# Clebsch–Gordan coefficients as a terminating ${}_3F_2(1)$ series

A Clebsch–Gordan coefficient is an element of the matrix that changes basis from two separate angular momenta to their sum. We derive it as one finite sum, identify that sum as a hypergeometric series, transform it, and evaluate it in closed form in two cases. The formulas then resolve parabolic states of Rydberg hydrogen into states of definite orbital angular momentum.

## 1. Premises and notation

Angular momenta are measured in units of $\hbar$. Two commuting angular momenta $\mathbf J_1$ and $\mathbf J_2$ have quantum numbers $j_1$ and $j_2$, each a non-negative integer or half-integer. By the Clebsch–Gordan series, their sum $\mathbf J$ takes each value $J=|j_1-j_2|,\dots,j_1+j_2$ once. We seek

$$C=\langle j_1m_1,j_2m_2|JM\rangle .$$

Because $J_z=J_{1z}+J_{2z}$, this vanishes unless $M=m_1+m_2$. We assume that equality, with each projection in its allowed range. Phases follow the Condon–Shortley convention: the ladder operators have non-negative matrix elements, and the coefficient with $m_1=j_1$ and $M=J$ is positive. The 3j symbol is defined by

$$\begin{pmatrix}j_1&j_2&J\\m_1&m_2&-M\end{pmatrix}=\frac{(-1)^{j_1-j_2+M}}{\sqrt{2J+1}}\,C .$$

Five integers carry the calculation:

$$a=j_1+j_2-J,\qquad b=j_1-m_1,\qquad c=j_2+m_2,$$

$$d=J-j_2+m_1,\qquad e=J-j_1-m_2 .$$

The first three are non-negative, while $d$ and $e$ can have either sign. We also write $p=b+d=J+j_1-j_2$, $q=c+e=J-j_1+j_2$ and $K=j_1+j_2+J$.

The reciprocal factorial of a negative integer is zero. A sum without limits runs over those integers for which the factorials in its denominator have non-negative arguments. The symbol $[t^k]$ means "the coefficient of $t^k$ in". For integers $N,k\ge0$ the binomial series gives

$$[t^k]\,(1-t)^{-N-1}=\binom{N+k}{k}.\tag{1}$$

## 2. Deriving the symmetric sum

### States as polynomials

Represent the orthonormal states of one angular momentum by monomials in two variables:

$$|jm\rangle=\frac{u^{j+m}v^{j-m}}{\sqrt{(j+m)!\,(j-m)!}}.\tag{2}$$

Take $J_+=u\,\partial_v$, $J_-=v\,\partial_u$ and $J_z=(u\,\partial_u-v\,\partial_v)/2$. Differentiating (2) gives

$$J_\pm|jm\rangle=\sqrt{(j\mp m)(j\pm m+1)}\;|j,m\pm1\rangle ,$$

which is the ladder action with the required phases. For two angular momenta we use the pairs $(u_1,v_1)$ and $(u_2,v_2)$ and add the operators.

### The state with $M=J$

The combination $u_1v_2-u_2v_1$ is annihilated by the total $J_+$, $J_-$ and $J_z$. Consider

$$\Phi=(u_1v_2-u_2v_1)^a\,u_1^p\,u_2^q .$$

Its degree is $a+p=2j_1$ in the first pair and $a+q=2j_2$ in the second, so it lies in the product space. It obeys $J_+\Phi=0$ and $J_z\Phi=J\Phi$, since $p+q=2J$. The identity $\mathbf J^2=J_-J_++J_z(J_z+1)$ then shows that $\Phi$ is proportional to $|JJ\rangle$. The term with $m_1=j_1$ has coefficient $+1$, so the proportionality factor is positive.

Expand the bracket by the binomial theorem. By (2), different monomials are orthogonal, and the squared norm of each is the product of the factorials of its exponents. Hence

$$\|\Phi\|^2=\sum_{k=0}^{a}\binom ak^2(p+a-k)!\,k!\,(q+k)!\,(a-k)!
=a!^2\,p!\,q!\sum_{k=0}^{a}\binom{p+a-k}{a-k}\binom{q+k}{k}.$$

By (1), the last sum is the coefficient of $t^a$ in $(1-t)^{-p-1}(1-t)^{-q-1}$, which is $\binom{K+1}{a}$. Therefore

$$\|\Phi\|^2=\frac{a!\,p!\,q!\,(K+1)!}{(2J+1)!}.\tag{3}$$

### Lowering to any $M$

Repeated use of the ladder action gives

$$[t^{J-M}]\exp(tJ_-)|JJ\rangle=\binom{2J}{J-M}^{1/2}|JM\rangle .$$

On polynomials, Taylor's theorem says that $\exp(tJ_-)$ replaces $u_1$ by $u_1+tv_1$ and $u_2$ by $u_2+tv_2$. This leaves $u_1v_2-u_2v_1$ unchanged, so

$$|JM\rangle=\frac{1}{\|\Phi\|}\binom{2J}{J-M}^{-1/2}[t^{J-M}]\,(u_1v_2-u_2v_1)^a(u_1+tv_1)^p(u_2+tv_2)^q .$$

To obtain $C$ we need the monomial containing $v_1^b\,u_2^c$. If the first bracket supplies $(-u_2v_1)^k$, the second must supply $v_1^{b-k}$ and the third $u_2^{c-k}$. The accompanying power of $t$ is $(b-k)+(q-c+k)=J-M$, as required. The coefficient of the monomial is thus

$$\sum_k(-1)^k\binom ak\binom p{b-k}\binom q{c-k}=a!\,p!\,q!\;S,\tag{4}$$

where $S$ is the **symmetric sum**

$$S(a,b,c;d,e)=\sum_k\frac{(-1)^k}{k!\,(a-k)!\,(b-k)!\,(c-k)!\,(d+k)!\,(e+k)!}.\tag{5}$$

Converting the monomial to a normalized product state with (2) multiplies (4) by $\sqrt{(j_1+m_1)!(j_1-m_1)!(j_2+m_2)!(j_2-m_2)!}$. After inserting (3), nine factorials stand in the numerator under the square root. Their arguments form the **Regge array**

$$R=\begin{pmatrix}J-j_1+j_2&J+j_1-j_2&j_1+j_2-J\\ j_1-m_1&j_2-m_2&J+M\\ j_1+m_1&j_2+m_2&J-M\end{pmatrix}
=\begin{pmatrix}c+e&b+d&a\\ b&a+e&c+d\\ a+d&c&b+e\end{pmatrix}.$$

Each entry is a non-negative integer, and each row and column adds up to $K$. The coefficient becomes

$$C=\left[\frac{2J+1}{(K+1)!}\prod_{\mu,\nu}R_{\mu\nu}!\right]^{1/2}S(a,b,c;d,e).\tag{6}$$

## 3. Term count and hypergeometric form

The index in (5) runs from $\max(0,-d,-e)$ to $\min(a,b,c)$. The number of terms is therefore $1+\min(a,b,c)+\min(0,d,e)$. The nine Regge entries are the nine sums of one member of $\{a,b,c\}$ and one member of $\{0,d,e\}$. The smallest such sum is the sum of the two minima, so

$$\text{number of terms}=1+\min_{\mu,\nu}R_{\mu\nu}.\tag{7}$$

Define the rising factorial by $(\alpha)_k=\alpha(\alpha+1)\cdots(\alpha+k-1)$ and $(\alpha)_0=1$. The hypergeometric series at unit argument is

$${}_3F_2(\alpha_1,\alpha_2,\alpha_3;\beta_1,\beta_2;1)=\sum_{k\ge0}\frac{(\alpha_1)_k(\alpha_2)_k(\alpha_3)_k}{(\beta_1)_k(\beta_2)_k\,k!}.$$

When an upper parameter is a non-positive integer, we stop the series at its last non-zero numerator. The denominators must be non-zero up to that point.

Suppose first that $d,e\ge0$, so that (5) starts at $k=0$. Use

$$\frac1{(a-k)!}=\frac{(-1)^k(-a)_k}{a!},\qquad \frac1{(d+k)!}=\frac1{d!\,(d+1)_k},$$

and the same relations for $b$, $c$ and $e$. The three new factors $(-1)^k$ cancel the one already in (5). This leaves $S={}_3F_2(-a,-b,-c;d+1,e+1;1)/(a!\,b!\,c!\,d!\,e!)$, or

$$\boxed{S=\frac{{}_3F_2(J-j_1-j_2,\;m_1-j_1,\;-j_2-m_2;\;J-j_2+m_1+1,\;J-j_1-m_2+1;\;1)}{(j_1+j_2-J)!\,(j_1-m_1)!\,(j_2+m_2)!\,(J-j_2+m_1)!\,(J-j_1-m_2)!}}\tag{8}$$

The first term of the series is $\tau_0=1$, and each later term follows from

$$\frac{\tau_{k+1}}{\tau_k}=-\frac{(a-k)(b-k)(c-k)}{(k+1)(d+1+k)(e+1+k)}.\tag{9}$$

Negative $d$ or $e$ is handled by the symmetries of (5). The sum is unchanged by permuting $a,b,c$ or by exchanging $d$ and $e$. Replacing $k$ by $k-d$ also gives

$$S(a,b,c;d,e)=(-1)^d\,S(a+d,b+d,c+d;-d,e-d).\tag{10}$$

If $d$ or $e$ is negative, exchange them if needed so that $d$ is the smaller. All five arguments on the right of (10) are then non-negative, and the hypergeometric form applies to them. Every allowed coefficient is thus a prefactor times a terminating ${}_3F_2(1)$.

## 4. One transformation, three further forms

Take any five integers whose nine Regge entries are non-negative, and define

$$T=\sum_s\frac{(-1)^s\,(a+c+d+e-s)!\,(b+s)!}{s!\,(c+d-s)!\,(c+e-s)!\,(b-c+s)!}.$$

We show in three steps that $T$ is proportional to $S$.

**Step 1: expand one ratio.** Comparing coefficients of $t^c$ in $(1+t)^{b+s}=(1+t)^b(1+t)^s$ gives Vandermonde's identity, here in the form

$$\frac{(b+s)!}{s!\,(b-c+s)!}=\sum_k\frac{b!\,c!}{k!\,(b-k)!\,(c-k)!\,(s-c+k)!}.$$

**Step 2: exchange the sums.** Both sums are finite, so their order can be reversed. With the new index $i=s-c+k$,

$$T=(-1)^c\,b!\,c!\sum_k\frac{(-1)^k\,U_k}{k!\,(b-k)!\,(c-k)!},\qquad
U_k=\sum_i\frac{(-1)^i\,(a+d+e+k-i)!}{i!\,(d+k-i)!\,(e+k-i)!}.$$

**Step 3: do the inner sum.** It is empty if $d+k$ or $e+k$ is negative. Otherwise the binomial theorem and (1) identify it as a coefficient of a product:

$$U_k=\frac{(a+d)!}{(d+k)!}\,[t^{e+k}]\,(1-t)^{d+k}(1-t)^{-a-d-1}
=\frac{(a+d)!\,(a+e)!}{(a-k)!\,(d+k)!\,(e+k)!}.$$

For $k\le a$ the last equality is (1) with $N=a-k$. For $k>a$ the product is a polynomial of degree $k-a-1$. That degree is below $e+k$ because $a+e\ge0$, so both sides vanish.

Inserting $U_k$ reproduces the summand of (5), and we obtain

$$S=\frac{(-1)^c\,T}{b!\,c!\,(a+d)!\,(a+e)!}.\tag{11}$$

For $d,e\ge0$ and $b\ge c$, the conversion to rising factorials in Section 3 applies to both sides. With $h=a+c+d+e$, equation (11) becomes a transformation between two terminating series:

$${}_3F_2(-a,-b,-c;d+1,e+1;1)=\frac{(-1)^c\,a!\,b!\,d!\,e!\,h!}{(a+d)!\,(a+e)!\,(c+d)!\,(c+e)!\,(b-c)!}\;{}_3F_2(-c-d,-c-e,b+1;-h,b-c+1;1).$$

The series on the right stops at $s=\min(c+d,c+e)\le h$, before $(-h)_s$ can vanish.

The symmetries of Section 3 permute the Regge entries, so (11) can be applied after any of them. Three choices give three forms, each valid for all allowed quantum numbers and each turned into $C$ by (6).

**Wigner form.** Apply (11) as it stands:

$$S=\frac{(-1)^{j_2+m_2}}{(j_1+m_1)!(j_1-m_1)!(j_2+m_2)!(j_2-m_2)!}\sum_s\frac{(-1)^s(J+j_2+m_1-s)!\,(j_1-m_1+s)!}{s!\,(J+M-s)!\,(J-j_1+j_2-s)!\,(j_1-j_2-M+s)!}.$$

**Majumdar form.** Exchange $a$ and $b$, then apply (11):

$$S=\frac{(-1)^{j_2+m_2}}{(j_1+j_2-J)!(j_2+m_2)!(J+j_1-j_2)!(J-M)!}\sum_s\frac{(-1)^s(2J-s)!\,(j_1+j_2-J+s)!}{s!\,(J+M-s)!\,(J-j_1+j_2-s)!\,(j_1-J-m_2+s)!}.$$

**Racah form.** Use (10), order the arguments as $(c+d,a+d,b+d;-d,e-d)$, and apply (11). The signs combine to $(-1)^d(-1)^{b+d}=(-1)^b$:

$$S=\frac{(-1)^{j_1-m_1}}{(j_1+m_1)!(j_2+m_2)!(J+j_1-j_2)!(J-j_1+j_2)!}\sum_s\frac{(-1)^s(J+j_2-m_1-s)!\,(j_1+m_1+s)!}{s!\,(j_1-m_1-s)!\,(J-M-s)!\,(j_2-J+m_1+s)!}.$$

## 5. Summable cases

### A zero in the Regge array

By (7), a zero entry reduces the sum to one term. This happens when a projection takes an extreme value or when one of $j_1,j_2,J$ equals the sum of the other two. For $J=j_1+j_2$ we have $a=0$ and $S=1/(b!\,c!\,d!\,e!)$, so (6) gives

$$C=\left[\binom{2j_1}{j_1+m_1}\binom{2j_2}{j_2+m_2}\Big/\binom{2J}{J+M}\right]^{1/2}.$$

### All projections zero

Let $m_1=m_2=0$, which makes $j_1$, $j_2$ and $J$ integers. Then $b=j_1$, $c=j_2$, $d=b-a$ and $e=c-a$, so

$$S=\sum_k\frac{(-1)^k}{k!\,(a-k)!\,(b-k)!\,(b-a+k)!\,(c-k)!\,(c-a+k)!}.$$

Replacing $k$ by $a-k$ exchanges the factorials in pairs and multiplies the sum by $(-1)^a$. Since $K=a+2J$ has the parity of $a$, the coefficient **vanishes for odd $K$**.

For even $K=2g$ we use Dixon's theorem in its terminating form. For non-negative integers $x,y,w$ it states

$$\sum_s\frac{(-1)^s}{(x+s)!(x-s)!\,(y+s)!(y-s)!\,(w+s)!(w-s)!}=\frac{(x+y+w)!}{x!\,y!\,w!\,(x+y)!\,(x+w)!\,(y+w)!}.$$

Centre the sum $S$ by setting $k=s+a/2$. It takes Dixon's form, times $(-1)^{g-J}$, with $x=g-J$, $y=g-j_2$ and $w=g-j_1$. These are half the entries in the first row of $R$ and hence non-negative. Their total is $g$, and their pairwise sums are $j_1$, $j_2$ and $J$. Therefore

$$S=\frac{(-1)^{g-J}\,g!}{(g-j_1)!\,(g-j_2)!\,(g-J)!\;j_1!\,j_2!\,J!}.$$

In (6), the two lower rows of $R$ contribute $j_1!\,j_2!\,J!$, which cancels the same product here. The **zero-projection formula** follows:

$$\langle j_10,j_20|J0\rangle=(-1)^{g-J}\sqrt{\frac{(2J+1)(2g-2j_1)!\,(2g-2j_2)!\,(2g-2J)!}{(2g+1)!}}\;\frac{g!}{(g-j_1)!\,(g-j_2)!\,(g-J)!}.\tag{12}$$

Because $J-j_1+j_2$ is even, the corresponding 3j symbol is (12) with the sign $(-1)^g$ and without the factor $\sqrt{2J+1}$.

## 6. Illustration: parabolic states of Rydberg hydrogen

### The shell as two angular momenta

Take a non-relativistic, spinless electron in the Coulomb field of a fixed proton, with principal quantum number $n$. We use Pauli's algebra for this problem. Within the shell, the orbital angular momentum $\mathbf L$ and the scaled Runge–Lenz vector $\mathbf A$ obey $\mathbf L\cdot\mathbf A=0$ and $\mathbf L^2+\mathbf A^2=n^2-1$. The combinations $\mathbf J_{1,2}=(\mathbf L\pm\mathbf A)/2$ are commuting angular momenta. Each has the square $(n^2-1)/4$, so $j_1=j_2=j=(n-1)/2$.

Spherical states diagonalize $\mathbf L^2$ and $L_z$, so they are the coupled states with $J=l$ and $M=m$. Parabolic states have non-negative integer labels $n_1,n_2$ with $n=n_1+n_2+|m|+1$. They diagonalize $L_z$ and $A_z$, and we orient $\mathbf A$ so that $A_z=n_1-n_2$. They are thus the product states with

$$m_1=\frac{m+n_1-n_2}{2},\qquad m_2=\frac{m-n_1+n_2}{2}.$$

The weight of angular momentum $l$ in a parabolic state is $P_l=C^2$, whatever phases the wave functions are given. It contains neither mass nor permittivity. The same weights therefore hold for a model donor in a semiconductor with one isotropic parabolic band and a constant permittivity.

For $m=0$ the five integers are $a=n-1-l$, $b=c=n_2$ and $d=e=l-n_2$. Equations (4) and (6) give

$$P_l=\frac{(2l+1)\,(n_1!\,n_2!)^2}{(n-1-l)!\,(n+l)!}\left[\sum_{k=0}^{n_2}(-1)^k\binom{n-1-l}{k}\binom{l}{n_2-k}^2\right]^2.\tag{13}$$

At $l=0$ the single surviving term is $k=n_2$, and $P_0=1/n$ for every state with $m=0$.

### Numbers for one shell

Choose $n$ = 21 and $m=0$. For the state $(n_1,n_2)=(18,2)$ and $l$ = 10, we have $a=10$, $b=c=2$ and $d=e=8$. The smallest Regge entry is 2, so (7) predicts three terms. The recurrence (9) gives

${}_3F_2(-10,-2,-2;9,9;1)$ = 1 − 0.49383 + 0.02222 = 0.52840.

The factorials in (6) and (8) combine to a prefactor of 0.6879. Hence $C$ = 0.3635, and the weight is 0.1321.

The table compares this state with two summable ones. For $(20,0)$ the Regge entry $b$ is zero, and the bracket in (13) equals 1. For $(10,10)$ both projections vanish, so (12) applies. Since $K=n-1+l$ and $n$ is odd, that state contains no odd $l$.

| $l$ | $P_l$ for $(20,0)$, one term | $P_l$ for $(18,2)$, up to three terms | $P_l$ for $(10,10)$, Dixon |
|---|---|---|---|
| 0 | 0.0476 | 0.0476 | 0.0476 |
| 1 | 0.130 | 0.0831 | 0 |
| 2 | 0.179 | 0.0333 | 0.0599 |
| 3 | 0.188 | 3.33 × 10⁻⁴ | 0 |
| 10 | 0.00417 | 0.132 | 0.0699 |
| 11 | 0.00143 | 0.154 | 0 |
| 20 | 7.25 × 10⁻¹² | 2.62 × 10⁻⁷ | 0.248 |

Summed over all $l$ from 0 to $n-1$, the weights of each state add up to 1. A second sum rule follows from $\mathbf L^2=\mathbf J_1^2+\mathbf J_2^2+2\,\mathbf J_1\cdot\mathbf J_2$. In a product state the transverse components have zero mean, so $\langle\mathbf J_1\cdot\mathbf J_2\rangle=m_1m_2$. For $m=0$ this gives

$$\sum_l l(l+1)\,P_l=2j(j+1)+2m_1m_2=\frac{n^2-1-(n_1-n_2)^2}{2}.\tag{14}$$

Direct summation of the weights gives 20.0, 92.0 and 220.0 for the states $(20,0)$, $(18,2)$ and $(10,10)$, in agreement with (14). Within the shell, the mean squared orbital angular momentum of these $m=0$ states rises as $|n_1-n_2|$ falls, and it is largest for the state that Dixon's theorem sums.

The plot below shows this shift in the weights $P_l$ of the three states $(n_1,n_2)$ at $n$ = 21 and $m=0$; the lines continue (13) to non-integer $l$ only to guide the eye. The one-term state has a single peak at low $l$, while the three-term state has three lobes, with most of its weight in the outermost. The Dixon state vanishes at every odd $l$ and has its largest weight at $l=n-1$.

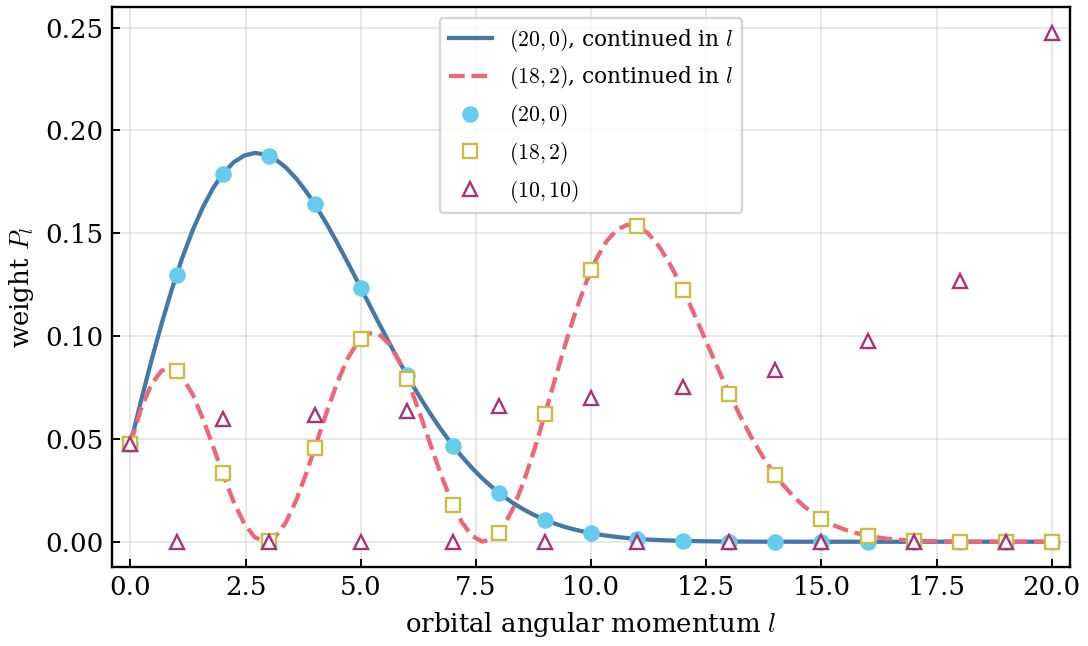

